Adiabatic and isothermal stiffness and compliance of a crystal

A crystal with thermal expansion can change its temperature when it is strained without exchange of heat. The temperature change adds a thermal contribution to the stress, so the stiffness depends on the thermal condition of the test. This tutorial derives the difference between the two stiffness tensors and between the two compliance tensors, reduces both to cubic symmetry, and evaluates them for a model of MgO at 1500 K.

1. Premises and conventions

The reference state is a homogeneous, stress-free crystal at absolute temperature T > 0. Strain ε_ij is measured from this state. Energy, entropy and heat capacity are counted per volume of this state. Tensile stress and extension are positive. Repeated lower-case indices are summed from 1 to 3.

Four premises are used.

(a) Strain and temperature determine the state. The free energy density f(ε, T) has continuous second derivatives.
(b) The work done on the crystal per reference volume is σ_ij dε_ij.
(c) The heat capacity at constant strain, c_ε, is positive.
(d) The isothermal stiffness is positive definite: n_ij C^T_ijkl n_kl > 0 for every nonzero symmetric tensor n.

Premise (b) holds when ε is the Green–Lagrange strain and σ the second Piola–Kirchhoff stress. Because the reference state is stress-free, the first-order changes of these two quantities coincide with those of the ordinary small strain and the true stress. All coefficients below are first derivatives of stress, strain or entropy at the reference state, so the ordinary small-strain meaning applies to them.

The superscript T means constant temperature and the superscript S means constant entropy. The entropy density is written η, which leaves the letter s for compliance. Derivatives with respect to a symmetric tensor are symmetrised, so that sums such as σ_ij dε_ij run over all nine index pairs.

2. The equations in strain and temperature

For a reversible change the energy density u obeys du = T dη + σ_ij dε_ij. With f = u − Tη this becomes

df = σ_ij dε_ij − η dT.   (1)

Hence σ_ij = ∂f/∂ε_ij at constant T, and η = −∂f/∂T at constant ε. Three coefficients describe the second derivatives of f:

C^T_ijkl = ∂σ_ij/∂ε_kl at constant T,
β_ij = −∂σ_ij/∂T at constant ε,
c_ε = T ∂η/∂T at constant ε.

The minus sign makes β_ij positive for a component in which heating at fixed strain produces compression.

The order of differentiation can be exchanged by premise (a). For the two strain derivatives this gives C^T_ijkl = C^T_klij. For one strain and one temperature derivative it gives

∂η/∂ε_ij at constant T = −∂²f/∂T∂ε_ij = −∂σ_ij/∂T at constant ε = β_ij.

The changes of stress and entropy are therefore

dσ_ij = C^T_ijkl dε_kl − β_ij dT,   (2)
dη = β_ij dε_ij + (c_ε/T) dT.   (3)

The same tensor β stands in both equations. It measures the stress caused by heating and also the entropy caused by straining.

3. The adiabatic stiffness

A reversible change without heat exchange has dη = 0. Equation (3) then fixes the temperature change:

dT = −(T/c_ε) β_kl dε_kl.   (4)

Inserting (4) into (2) gives

dσ_ij = [C^T_ijkl + (T/c_ε) β_ij β_kl] dε_kl.

The bracket is the derivative of stress with respect to strain at constant entropy, which is the definition of C^S. Hence

C^S_ijkl − C^T_ijkl = T β_ij β_kl / c_ε.   (5)

Two minus signs have combined here. If a strain increment cools the crystal, the cooling adds tension along β and opposes the imposed strain. If it warms the crystal, the warming adds compression and again opposes the imposed strain.

4. Thermal expansion and the two heat capacities

The thermal expansion tensor is α_ij = ∂ε_ij/∂T at constant σ. Setting dσ_ij = 0 and dε_kl = α_kl dT in (2) gives

β_ij = C^T_ijkl α_kl.   (6)

The heat capacity at constant stress is c_σ = T ∂η/∂T at constant σ. Inserting dε_ij = α_ij dT into (3) gives dη = (β_ij α_ij + c_ε/T) dT. Multiplying by T/dT and using (6) yields

c_σ − c_ε = T α_ij C^T_ijkl α_kl.   (7)

By premise (d) the right-hand side is positive unless α vanishes. With premise (c) it follows that c_σ ≥ c_ε > 0, so division by c_σ is allowed in the next section.

Both heat capacities are per volume. A heat capacity per mass is converted by multiplying it with the mass density of the reference state.

5. The adiabatic compliance

Premise (d) makes the relation between stress and strain at constant temperature invertible near the reference state. Stress can therefore replace strain as the independent variable. The suitable potential is g = f − σ_ij ε_ij, and (1) gives

dg = −ε_ij dσ_ij − η dT.

Hence ε_ij = −∂g/∂σ_ij at constant T, and η = −∂g/∂T at constant σ. Exchanging the order of differentiation gives

∂η/∂σ_ij at constant T = ∂ε_ij/∂T at constant σ = α_ij.

With the isothermal compliance s^T_ijkl = ∂ε_ij/∂σ_kl at constant T, the changes of strain and entropy are

dε_ij = s^T_ijkl dσ_kl + α_ij dT,   (8)
dη = α_ij dσ_ij + (c_σ/T) dT.   (9)

Setting dη = 0 in (9) gives dT = −(T/c_σ) α_kl dσ_kl. Inserting this into (8) gives

dε_ij = [s^T_ijkl − (T/c_σ) α_ij α_kl] dσ_kl.

The bracket is the adiabatic compliance s^S, so

s^T_ijkl − s^S_ijkl = T α_ij α_kl / c_σ.   (10)

The stiffness difference contains c_ε, because strain is the controlled variable there. The compliance difference contains c_σ, because stress is the controlled variable.

Equation (10) also converts adiabatic data into isothermal data. The conversion needs s^S, α and c_σ, and no isothermal modulus has to be known beforehand.

6. The two results are inverse to each other

Stiffness and compliance must be inverse tensors under either thermal condition. For the isothermal pair this holds by definition. For the adiabatic pair it is checked by multiplying (5) and (10).

Write I_ijmn = (δ_im δ_jn + δ_in δ_jm)/2 for the unit tensor acting on symmetric tensors, and b = β_ij α_ij. From (6), β_kl s^T_klmn = α_mn and C^T_ijkl α_kl = β_ij. The product is then

C^S_ijkl s^S_klmn
= I_ijmn + T β_ij α_mn [1/c_ε − 1/c_σ − T b/(c_ε c_σ)]
= I_ijmn + T β_ij α_mn (c_σ − c_ε − T b)/(c_ε c_σ).

The last parenthesis vanishes by (7), because T b = T α_ij C^T_ijkl α_kl. The product is the unit tensor, as required.

7. Consequences for any crystal symmetry

Contract (5) twice with a symmetric tensor n:

n_ij (C^S_ijkl − C^T_ijkl) n_kl = T (β_ij n_ij)² / c_ε ≥ 0.   (11)

The adiabatic crystal is thus at least as stiff as the isothermal one for every strain pattern n. If the isothermal stiffness is positive definite, so is the adiabatic stiffness.

The two stiffnesses agree for each pattern with β_ij n_ij = 0. Symmetric tensors have six independent components, and for nonzero β this is one linear condition. It leaves a five-dimensional space of strain patterns whose elastic energy is the same under both conditions.

For calculations with 6 × 6 matrices the Voigt convention is used, with the index pairs 11, 22, 33, 23, 13, 12 numbered from 1 to 6. Stress and β keep their tensor components. Strain and α carry doubled shear components, for example α_4 = 2α_23. With capital indices from 1 to 6,

C^S_IJ = C^T_IJ + (T/c_ε) β_I β_J,
s^S_IJ = s^T_IJ − (T/c_σ) α_I α_J.

The correction to the stiffness matrix is a product of one column and one row. The matrix determinant lemma gives

det C^S / det C^T = 1 + (T/c_ε) β_I s^T_IJ β_J,

summed over I and J. Since s^T_IJ β_J = α_I, and β_I α_I = β_ij α_ij, equation (7) turns the right-hand side into

det C^S / det C^T = c_σ / c_ε.   (12)

This relation provides a check on a complete set of 6 × 6 data.

8. Reduction to cubic crystals

Every cubic point group contains threefold rotations about the body diagonals and twofold rotations about the cube axes. A threefold rotation exchanges the cube axes cyclically. Invariance of α under it requires α_11 = α_22 = α_33 and α_12 = α_23 = α_13. A twofold rotation about axis 1 reverses the sign of α_12, so this component must vanish, and the other shear components vanish with it. Hence

α_ij = α δ_ij,   α_V = α_ii = 3α,

where α is the linear and α_V the volume expansion coefficient.

A cubic crystal has three independent stiffnesses: C11, C12 and C44. Under uniform pressure dσ_ij = −dp δ_ij, the strain has the form dε_ij = e δ_ij. The relative volume change is d ln V = 3e, and −dp = (C11 + 2C12) e. The bulk modulus K = −dp/d ln V is therefore

K = (C11 + 2C12)/3.

Equation (6) becomes β_ij = (C^T_11 + 2C^T_12) α δ_ij = K_T α_V δ_ij. Inserting this into (5) gives one common increment D for the components 11 and 12, and none for 44:

D = T K_T² α_V² / c_ε,
C^S_11 = C^T_11 + D,
C^S_12 = C^T_12 + D,
C^S_44 = C^T_44.

The difference C11 − C12 is therefore unchanged. The bulk modulus rises by (D + 2D)/3 = D.

Define the thermodynamic Grüneisen parameter

γ = α_V K_T / c_ε.   (13)

Dividing K_S = K_T + D by K_T gives

K_S/K_T = 1 + α_V γ T.   (14)

For cubic symmetry (7) reads c_σ − c_ε = T α_V² K_T. Division by c_ε gives the same right-hand side as (14), so

K_S/K_T = c_σ/c_ε.   (15)

The adiabatic temperature change (4) becomes dT = −γ T d ln V. For positive γ, compression warms the crystal.

9. Which modulus a given load sees

Three simple loads show how the correction enters engineering moduli. The cubic compliances follow from inversion of the stiffness matrix:

s11 = (C11 + C12)/[(C11 − C12)(C11 + 2C12)],
s12 = −C12/[(C11 − C12)(C11 + 2C12)].

Equation (10) lowers both s11 and s12 by T α²/c_σ when the condition changes from isothermal to adiabatic.

A rod along a cube axis with free sides has Young's modulus E = 1/s11. A film in the (001) plane with equal in-plane stresses and a free surface has the biaxial modulus M = 1/(s11 + s12). Uniform pressure gives 1/K = 3(s11 + 2s12). The differences are

1/E_T − 1/E_S = T α²/c_σ,
1/M_T − 1/M_S = 2T α²/c_σ,
1/K_T − 1/K_S = 9T α²/c_σ = T α_V²/c_σ.   (16)

A shear load described by C44 or by C11 − C12 has no correction.

10. Between the two limits

Let a small element at uniform temperature exchange heat with surroundings held at T. Its temperature deviation is ϑ, and the heat it receives per volume and time is assumed to be −c_ε ϑ/τ, with one relaxation time τ. To first order this heat equals T dη/dt, so (3) gives

c_ε dϑ/dt = −T β_kl dε_kl/dt − c_ε ϑ/τ.

Take a strain proportional to exp(iωt), where ω is the angular frequency. The steady solution is

ϑ = −(T/c_ε) β_kl ε_kl · iωτ/(1 + iωτ).

Equation (2) then gives the complex stiffness

C_ijkl(ω) = C^T_ijkl + (C^S_ijkl − C^T_ijkl) · iωτ/(1 + iωτ).   (17)

For ωτ → 0 the factor tends to 0 and the stiffness is isothermal. For ωτ → ∞ it tends to 1 and the stiffness is adiabatic.

The imaginary part of the factor is ωτ/(1 + ω²τ²). Its maximum lies at ωτ = 1 and equals 1/2. For a real strain pattern n with amplitude e, integration of stress times strain rate over one period gives the work π e² n_ij Im C_ijkl n_kl per volume. At fixed amplitude this loss is largest at ωτ = 1. By (11) it vanishes for strain patterns with β_ij n_ij = 0. In a cubic crystal these are the patterns without volume change.

The real and imaginary parts of the factor iωτ/(1 + iωτ) in (17) are plotted against ωτ on a logarithmic axis. The real part rises from nearly 0 on the isothermal side to nearly 1 on the adiabatic side. The imaginary part peaks at ωτ = 1, where the two curves cross at 1/2, and falls off towards both limits.

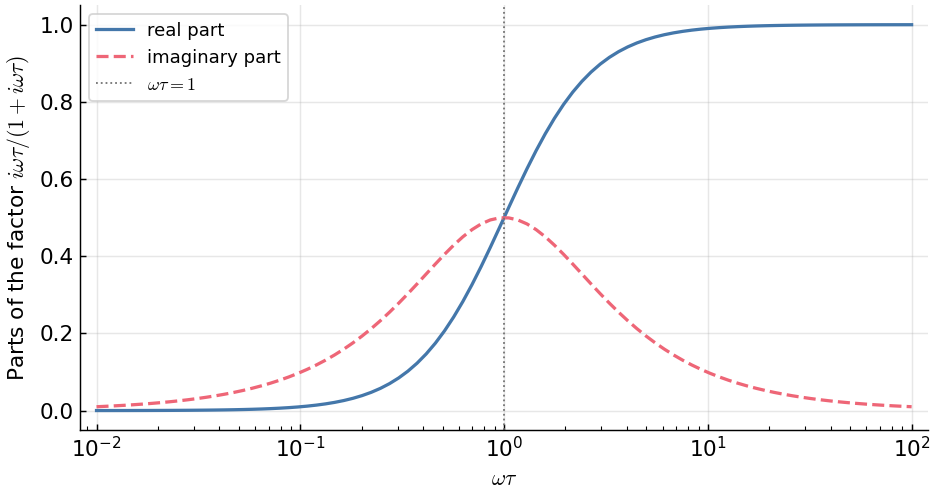

11. Numerical illustration: a model of MgO at 1500 K

The compiled stiffnesses of rock-salt MgO are C11 = 306 GPa, C12 = 95 GPa and C44 = 157 GPa, and the compiled Debye temperature is Θ = 945 K (M. Råsander 2015, temperature not stated). The model assigns these stiffnesses to the isothermal crystal at 1500 K. Three further model choices are assumed: a linear expansion coefficient α = 1.5 × 10⁻⁵ per K, a density of n = 10²³ atoms per cm³, and a Debye temperature that does not depend on temperature at fixed strain. The results below belong to this model.

Step 1: premises. The eigenvalues of the isothermal stiffness matrix are positive, so premise (d) is met. The isothermal bulk modulus is K_T = (C11 + 2C12)/3 = 165.3 GPa, and α_V = 3α = 4.50 × 10⁻⁵ per K.

Step 2: heat capacity at constant strain. The Debye model gives

c_ε = 9 n k_B (T/Θ)³ ∫ x⁴/[4 sinh²(x/2)] dx, integrated from 0 to Θ/T,

where k_B is the Boltzmann constant. The result is c_ε = 4.06 J/(cm³ K).

Step 3: Grüneisen parameter. Equation (13) gives γ = 1.83, and hence α_V γ T = 0.124.

Step 4: common increment. D = T K_T² α_V²/c_ε = 20.4 GPa.

Step 5: heat capacity at constant stress. Equation (7) gives c_σ = c_ε + T α_V² K_T = 4.56 J/(cm³ K).

Step 6: moduli. Sections 8 and 9 give the following values in GPa.

C11: isothermal 306.0, adiabatic 326.4
C12: isothermal 95.0, adiabatic 115.4
C44: isothermal 157.0, adiabatic 157.0
K: isothermal 165.3, adiabatic 185.8
M: isothermal 342.0, adiabatic 360.2
E: isothermal 261.0, adiabatic 266.1

From isothermal to adiabatic conditions the bulk modulus rises by 12.4 percent, the biaxial modulus by 5.33 percent and Young's modulus along a cube axis by 1.97 percent. The shear stiffness C44 does not change. In this model the thermal condition matters most for uniform pressure, less for the biaxially stressed film, and least of these three for the rod.

Step 7: temperature change. To first order, an adiabatic volume reduction of 0.1 percent warms the model crystal by γ T times this fraction, which is 2.75 K.

The ratio of the two bulk moduli is K_S/K_T = 1.124. It equals both 1 + α_V γ T and c_σ/c_ε, as (14) and (15) require.